The strong-coupling limit of the Møller–Plesset adiabatic connection

1. Definitions and the claim

We use atomic units. Take N electrons in a closed-shell restricted Hartree–Fock (RHF) state with real orbitals φ_j, density n, Hartree potential v_H, Hartree energy U = ½∫n v_H d³r and exchange energy E_x. The exchange operator acts on each electron as

(Kψ)(r) = Σ_j φ_j(r) ∫ φ_j(r′)ψ(r′)/|r − r′| d³r′,

with j running over the occupied spatial orbitals. Its expectation value is a sum of Coulomb self-energies, so K ≥ 0. With n and K frozen, the adiabatic connection is

H(λ) = H(1) + (λ − 1)(F + Σ_i K_i),  F = V_ee − Σ_i v_H(r_i).  (1)

Here H(1) is the physical electronic Hamiltonian and V_ee the electron repulsion. H(0) is the sum of Fock operators, with the RHF determinant as its ground state. In that determinant F + ΣK_i has the mean (U + E_x) − 2U − 2E_x = −U − E_x. Let E(λ) be the lowest singlet energy. The correlation integrand is its Hellmann–Feynman slope minus this mean:

W_c(λ) = dE/dλ + U + E_x.  (2)

We shall derive, for λ → ∞,

W_c(λ) = E_el + E_x + W_½ λ^(−1/2) + W_¾ λ^(−3/4) + …,  E_el = min F + U.  (3)

The minimum is over the N electron positions, and we assume that it is attained at finite points where n > 0.

Predict: how does E_el compare with the strictly correlated limit W_∞[n] = inf⟨V_ee⟩ − U, where the infimum is over wavefunctions of density n?

Each such wavefunction has ⟨V_ee⟩ − 2U = ⟨F⟩ ≥ min F. Adding U gives

E_el ≤ W_∞[n].  (4)

2. Stretched H₂

Let the bond length R go to infinity before λ does. The RHF orbital is (a + b)/√2, where a and b are normalised, positive, spherical functions on the two nuclei. Around the first nucleus n = a², v_H is the potential v of the charge a², and the kernel of K is a(r)a(r′)/(2|r − r′|). The RHF equation is

−½∇²a − Za/r + ½va = εa,

with ε the orbital energy and Z = 1 kept as a label for the nuclear terms. Balancing the 1/r terms gives the cusp a(r) = a(0)(1 − Zr + …).

Define ω² = 4πn(0)/3. Poisson's equation reads −∇²v = 3ω²(1 − 2Zr + …). Since ∇²r² = 6 and ∇²r³ = 12r,

−v(r) = −v(0) + ½ω²r² − ½Zω²r³ + …,  (5)

kernel of K = (3ω²/2)(1 − Zr − Zr′ + …)/(4π|r − r′|).  (6)

Predict: for λ > 1, do the two electrons share an atom?

All couplings between the atoms vanish as R → ∞, and sharing an atom adds a positive repulsion. The ground state therefore has one electron on each atom, and E(λ) is twice the lowest eigenvalue of

h = −½∇² − Z/r + (λ − 1)(K − v).  (7)

By Gauss's law v decreases outwards, so min F = −2v(0), with an electron at each nucleus. Replacing λ − 1 by λ changes the powers λ, λ^(1/2) and λ^(1/4) by bounded amounts, and we make this replacement in (7).

3. First route: rescaling and perturbation theory in momentum space

Step 1. Confine each electron within a length ℓ of its minimising position.

Predict: how do the kinetic energy, λ(F − min F) and λK scale with ℓ?

The kinetic energy scales as ℓ⁻². F rises quadratically, which gives λℓ². In ⟨K⟩ the two volume integrals give ℓ⁶, the normalisation ℓ⁻³ and the Coulomb kernel ℓ⁻¹, so λK also scales as λℓ². The three balance at ℓ ∝ λ^(−1/4), where each is of order λ^(1/2). The nuclear attraction is at most of order ℓ⁻¹ ∝ λ^(1/4). Hence E = λ min F + O(λ^(1/2)), and (2) gives the constant E_el + E_x in (3).

Step 2. For H₂ put r = ℓx with ℓ = (λω²)^(−1/4). Let k be the magnitude of the momentum conjugate to the scaled position. Convolution with 1/(4π|x − x′|) is multiplication by 1/k², so (5) to (7) become

h = −λv(0) + ℓ⁻²h₀ − Zℓ⁻¹h₁ + O(1),

h₀ = ½(k² + x² + 3/k²),

h₁ = 1/x + ½x³ + (3/2)(x k⁻² + k⁻² x).

Predict: in which representation does h₀ become a differential operator?

In momentum space x² = −∇_k², and the exchange term adds to the centrifugal barrier. The lowest state has zero angular momentum. With u(k) equal to k times its wavefunction and e₀ its eigenvalue,

−d²u/dk² + (k² + 3/k²)u = 2e₀u.  (8)

Substituting u = k^(s+1) exp(−k²/2) gives s(s + 1) = 3 and e₀ = s + 3/2. The normalisable solution has

s = (√13 − 1)/2,  e₀ = (2 + √13)/2 = 2.8028.

It has no node, so it is the ground state.

Step 3. First-order perturbation theory requires B = ⟨h₁⟩. In momentum space 1/x has the kernel 1/(2π²|k − k′|²), with vector arguments. After the angular integration it acts on u with the kernel (1/π) ln[(k + k′)/|k − k′|].

Write x³ = x²(1/x)x² and x = x²(1/x). By (8), x² acting on u multiplies it by g(k) = 2e₀ − k² − 3/k². The terms of h₁ then combine into the weight

P = 1 + ½g(k)g(k′) + (3/2)[g(k)/k′² + g(k′)/k²]
  = 1 + ½(2e₀ − k²)(2e₀ − k′²) − 9/(2k²k′²).

Since ∫u² dk = ½Γ(s + 3/2),

B = [2/(πΓ(s + 3/2))] ∬ u(k)u(k′) P ln[(k + k′)/|k − k′|] dk dk′,

with k and k′ running from 0 to ∞. Substitute y = (k² + k′²)/2 and t = kk′/y. The logarithm becomes artanh t, and u(k)u(k′) becomes (yt)^(s+1) exp(−y). Counting both k > k′ and k < k′, the measure is dy dt/√(1 − t²). The weight is

P = 1 + 2e₀² − 2e₀y + ½y²t² − 9/(2y²t²).

The y integral gives gamma functions and leaves

B = [2Γ(s + 2)/(πΓ(s + 3/2))] ∫₀¹ t^(s+1) p(t) artanh t dt/√(1 − t²),

p(t) = ½(s + 2)(s + 3)t² − s − ½ − 3/(2t²).

Quadrature gives B = 3.5620.

Step 4. Each electron contributes e₀ωλ^(1/2) − ZBω^(1/2)λ^(1/4) to E beyond the linear term. Differentiating and summing over the two electrons,

W_½ = C Σ_i n(r_i)^(1/2),  C = ½e₀(4π/3)^(1/2) = 2.868,  (9)

W_¾ = −D Σ_i Z n(r_i)^(1/4),  D = ¼B(4π/3)^(1/4) = 1.274.  (10)

Predict: would an electron localised away from every nucleus contribute to W_¾?

There the nuclear potential is finite and the orbitals are smooth. The terms of order λ^(1/4) are then the cubic terms of F and the linear terms in the numerator of the exchange kernel. Both are odd under inversion of all displacements, whereas the Hamiltonian of order λ^(1/2) is even. Their mean in a nondegenerate ground state vanishes. Thus W_¾ arises only from electrons at a nucleus, where the attraction and the cusp supply the even operator h₁.

4. Second route: variational bounds in position space

Step 1. Predict: which term of (1) can be dropped to obtain a lower bound?

Dropping K ≥ 0 and using F ≥ min F gives, for λ ≥ 1,

E(λ) ≥ E(1) + (λ − 1) min F.

For an upper bound, place non-overlapping packets of fixed width d at the minimising positions and couple them to a singlet. Then ⟨F + ΣK_i⟩ = min F + O(d²), while ⟨H(1)⟩ does not depend on λ. Letting λ → ∞ and then d → 0 shows that E/λ → min F.

As a minimum of linear functions of λ, E is concave, so its slope has the same limit as E/λ. By (2), W_c → E_el + E_x.

Step 2. Take a real normalised orbital ψ on one atom of H₂, and define its potential χ by −∇²χ = ψ with χ → 0 at infinity. Put Ω = ωλ^(1/2). By (5) and (6), the terms of ⟨h⟩ + λv(0) that do not contain Z begin with

Q = ½∫[|∇ψ|² + Ω²r²ψ² + 3Ω²|∇χ|²] d³r.

Predict: Q contains three squares. Can they be gathered into one?

Integration by parts, with r the position vector, gives the three cross terms:

∫ψ r·∇ψ d³r = −3/2,

∫∇ψ·∇χ d³r = 1,

∫ψ r·∇χ d³r = −½∫|∇χ|² d³r.

For any constant σ it follows that

∫|∇ψ + Ωrψ − σΩ∇χ|² d³r = ∫[|∇ψ|² + Ω²r²ψ² + σ(σ + 1)Ω²|∇χ|²] d³r − (2σ + 3)Ω.

Choose the positive root of σ(σ + 1) = 3, namely σ = (√13 − 1)/2. Then

Q = (σ + 3/2)Ω + ½∫|∇ψ + Ωrψ − σΩ∇χ|² d³r ≥ (σ + 3/2)Ω.

Step 3. Predict: is this bound attained?

It is attained if the vector field inside the square vanishes. For spherical ψ that field is radial and regular at the origin, so it vanishes when its divergence does. In the variable x = Ω^(1/2) r this condition reads

∇²ψ + x dψ/dx + (σ + 3)ψ = 0.  (11)

In terms of −x²/2 this is Kummer's equation, with the regular solution

ψ ∝ ₁F₁((σ + 3)/2; 3/2; −x²/2).

This function decays as x^(−σ−3), so it is normalisable and has a finite ⟨x³⟩. The minimum of Q is therefore (σ + 3/2)ωλ^(1/2). Since σ + 3/2 = e₀, its derivative, summed over the atoms, reproduces (9).

Step 4. Evaluate the terms linear in Z with this ψ, taking ψ normalised and −∇²χ = ψ in the variable x. They add −ZΩ^(1/2)B′ to the energy, where

B′ = ⟨1/x⟩ + ½⟨x³⟩ + 3∫xψχ d³x.

The Euler equation of Q is −∇²ψ + x²ψ + 3χ = (2σ + 3)ψ. Eliminating ∇²ψ with (11) gives 3χ = (σ − x²)ψ − x dψ/dx. One integration by parts then yields

B′ = ⟨1/x⟩ + (σ + 2)⟨x⟩ − ½⟨x³⟩.

Radial quadrature gives B′ = 3.5620, in agreement with B.

Predict: can readjusting ψ change this term?

A change of size δ raises Q by an amount of order Ωδ² and alters the Z terms by an amount of order Ω^(1/2)δ. The best δ is of order Ω^(−1/2), and the gain is of order 1. The λ^(1/4) term stands, and its derivative reproduces (10). Away from a nucleus the corresponding terms are odd and average to zero in a spherical packet.

Step 5. Predict: what survives of (9) for a general closed-shell molecule?

Use one such spherical packet for each electron, cut off at a large x that is sent to infinity last. Mixed second derivatives of F average to zero, leaving the Laplacians. The repulsion between distinct points is harmonic, so ∇_i²F = 4πn(r_i). Each packet thus has the energy Q with ω² = 4πn(r_i)/3, and the variational principle gives

W_½ ≤ C Σ_i n(r_i)^(1/2).

Equality holds when the quadratic part of F is isotropic for each electron and does not couple different electrons, as in H₂ at R → ∞.

5. A worked model

Replace the self-consistent a by the model orbital (ζ³/π)^(1/2) exp(−ζr). The assumed exponent ζ = 1 gives the required cusp, and the numbers below belong to this model. It has n(0) = ζ³/π, v(0) = ζ and U = 5ζ/8 for the two atoms together. With one doubly occupied orbital, E_x = −U/2.

Predict: what is W_∞[n] for the separated atoms?

The singlet with one electron in a and one in b has density n and vanishing repulsion, so W_∞[n] = −U. In hartree,

W_∞[n] = −0.6250,
E_el = −2v(0) + U = −1.375,
E_el + E_x = −1.6875,
W_½ = 3.236,
W_¾ = −1.914.

In this model the inequality (4) is strict.

A slow descent towards E_el + E_x = −1.6875 hartree, well below W_∞[n], marks both curves in the plot. They show the expansion (3) for this model, with ζ = 1 and Z = 1, cut off after the λ^(−1/2) term and after the λ^(−3/4) term. The gap between them is the negative contribution of W_¾, whose size relative to the preceding term falls only as λ^(−1/4).

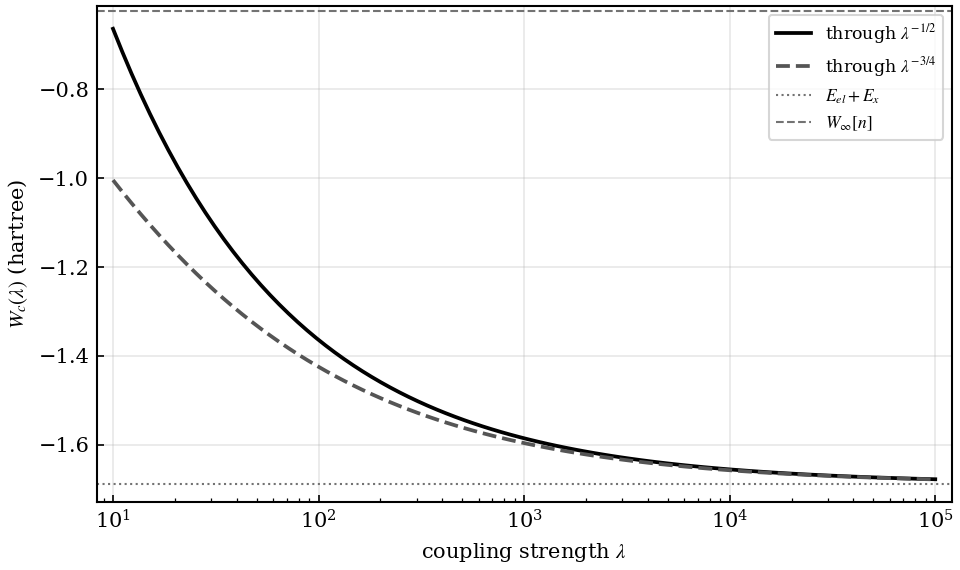

6. What each route assumes

Both routes use frozen closed-shell RHF orbitals and an attained minimum of F. For the coefficients (9) and (10), both take R → ∞ first and use the local forms (5) and (6). Both assume that the expansion of E beyond its linear term may be differentiated term by term.

The first route assumes that the ground state localises on the single length ℓ and that the perturbation series in ℓ is asymptotic. Its parity argument assumes an isolated minimum of F and a nondegenerate local ground state.

The second route obtains the constant E_el + E_x from K ≥ 0 and concavity, without assuming localisation. Its trial functions give upper bounds on E at the next two orders. To turn these into equalities for H₂, it assumes that the terms omitted from (5) and (6) contribute less than order λ^(1/4) in the true ground state. It also assumes that Q rises quadratically in every direction away from its minimiser.

Predict: suppose that at finite R the minimising positions lie at a nonzero distance from the nuclei. What is W_¾?

As λ → ∞, ℓ falls below that distance. The parity argument then applies, under its stated premises, and gives W_¾ = 0. The nonzero value (10) belongs to electrons that sit at the nuclei, which is the case when R → ∞ is taken first.